\section*{Alignment trees in triple litho-etch}

\textbf{Model.} Parallel metal lines are printed by exposures $1,2,3$ in the cyclic order $1,2,3,1,\dots$ Premises:
\begin{itemize}
\item Exposure $k$ shifts all its lines rigidly by $x_k$, across the lines. Line widths are fixed.
\item Exposure 1 is the origin, $x_1=0$. Each later exposure $k$ is aligned once, with error $e_k$.
\item The $e_k$ are independent, with zero mean and equal variance $v=\sigma^2$, where $\sigma=2$ nm. Thus $v=4.00$ nm$^2$.
\end{itemize}
The changes of the three gaps in a period are
\begin{equation}
g_1=x_2-x_1,\qquad g_2=x_3-x_2,\qquad g_3=x_1-x_3 .
\end{equation}
The last gap lies between exposure 3 and the next line of exposure 1. The gaps obey $g_1+g_2+g_3=0$.

\textbf{Star: 2 and 3 aligned to 1.} Here $x_2=e_2$ and $x_3=e_3$, so
\begin{equation}
(g_1,g_2,g_3)=(e_2,\;e_3-e_2,\;-e_3),\qquad
\operatorname{Var}g=(v,\,2v,\,v).
\end{equation}

\textbf{Chain: 2 aligned to 1, 3 aligned to 2.} Here $x_2=e_2$ and $x_3=e_2+e_3$, so
\begin{equation}
(g_1,g_2,g_3)=(e_2,\;e_3,\;-e_2-e_3),\qquad
\operatorname{Var}g=(v,\,v,\,2v).
\end{equation}

\textbf{Numbers.} Both schemes give
\begin{equation}
\overline{\operatorname{Var}g}=\tfrac43 v=5.33\ \mathrm{nm}^2,\qquad
\max_k\operatorname{Var}g_k=2v=8.00\ \mathrm{nm}^2 .
\end{equation}
The worst gap has a standard deviation of $2.83$ nm. Changing the scheme moves it from $g_2$ to $g_3$ and leaves its size unchanged.

\textbf{General statement.} Take $n\ge3$ exposures under the same premises, with $g_k=x_{k+1}-x_k$ for $k<n$ and $g_n=x_1-x_n$.

In the star, $e_k$ shifts exposure $k$ alone. In the chain, it shifts the block $k,\dots,n$. Either set is contiguous on the cycle and has two boundaries, so $e_k$ enters two gaps, with coefficients $+1$ and $-1$. Independence removes the cross terms from each variance. Summing over the $n-1$ errors gives
\begin{equation}
\sum_{k=1}^{n}\operatorname{Var}g_k=2(n-1)v,\qquad
\overline{\operatorname{Var}g}=\frac{2(n-1)}{n}\,v .
\end{equation}
The individual gaps differ:
\begin{itemize}
\item Star: $g_1=e_2$ and $g_n=-e_n$ have variance $v$. The other $n-2$ gaps, $e_{k+1}-e_k$, have $2v$.
\item Chain: $g_k=e_{k+1}$ has variance $v$ for $k<n$. The closing gap $g_n=-(e_2+\dots+e_n)$ has $(n-1)v$.
\end{itemize}
Hence
\begin{equation}
\max_k\operatorname{Var}g_k=
\begin{cases}
2v & \text{star},\\
(n-1)v & \text{chain}.
\end{cases}
\end{equation}

\textbf{Comparison.} At $n=3$ the formulas return the values $\frac43v$ and $2v$ found above. The two worst-gap variances coincide because $n-1=2$. They first separate at $n=4$, here with the same $\sigma$:

\begin{center}
\begin{tabular}{lccc}
 & mean variance & worst, star & worst, chain\\
 & (nm$^2$) & (nm$^2$) & (nm$^2$)\\
\hline
$n=3$ & 5.33 & 8.00 & 8.00\\
$n=4$ & 6.00 & 8.00 & 12.0
\end{tabular}
\end{center}

For four exposures the worst gap has a standard deviation of $2.83$ nm in the star and $3.46$ nm in the chain, at equal mean variance. For given $n$, the choice between star and chain redistributes the fixed total variance $2(n-1)v$ among the gaps.

The step from the individual gap variances to their maximum, $2v$ in the star and $(n-1)v$ in the chain, is plotted against $n$ together with the common mean, for fixed $\sigma=2$ nm; only integer $n$ has a meaning, and the lines guide the eye. The two worst-gap lines meet at $n=3$ and then separate, the chain rising linearly while the star stays level. The mean is the same for both schemes and remains below the star's worst gap.

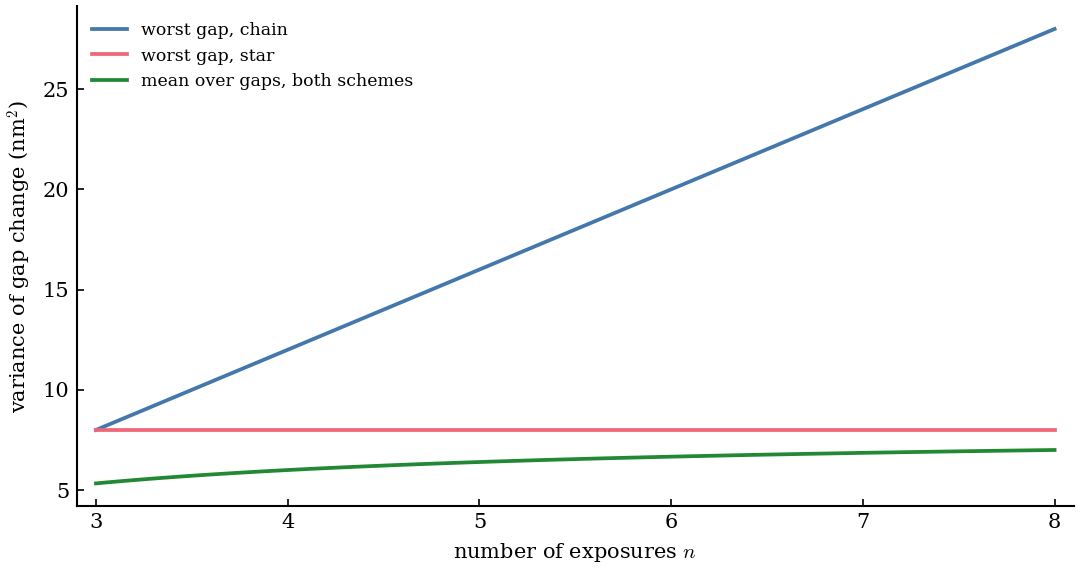

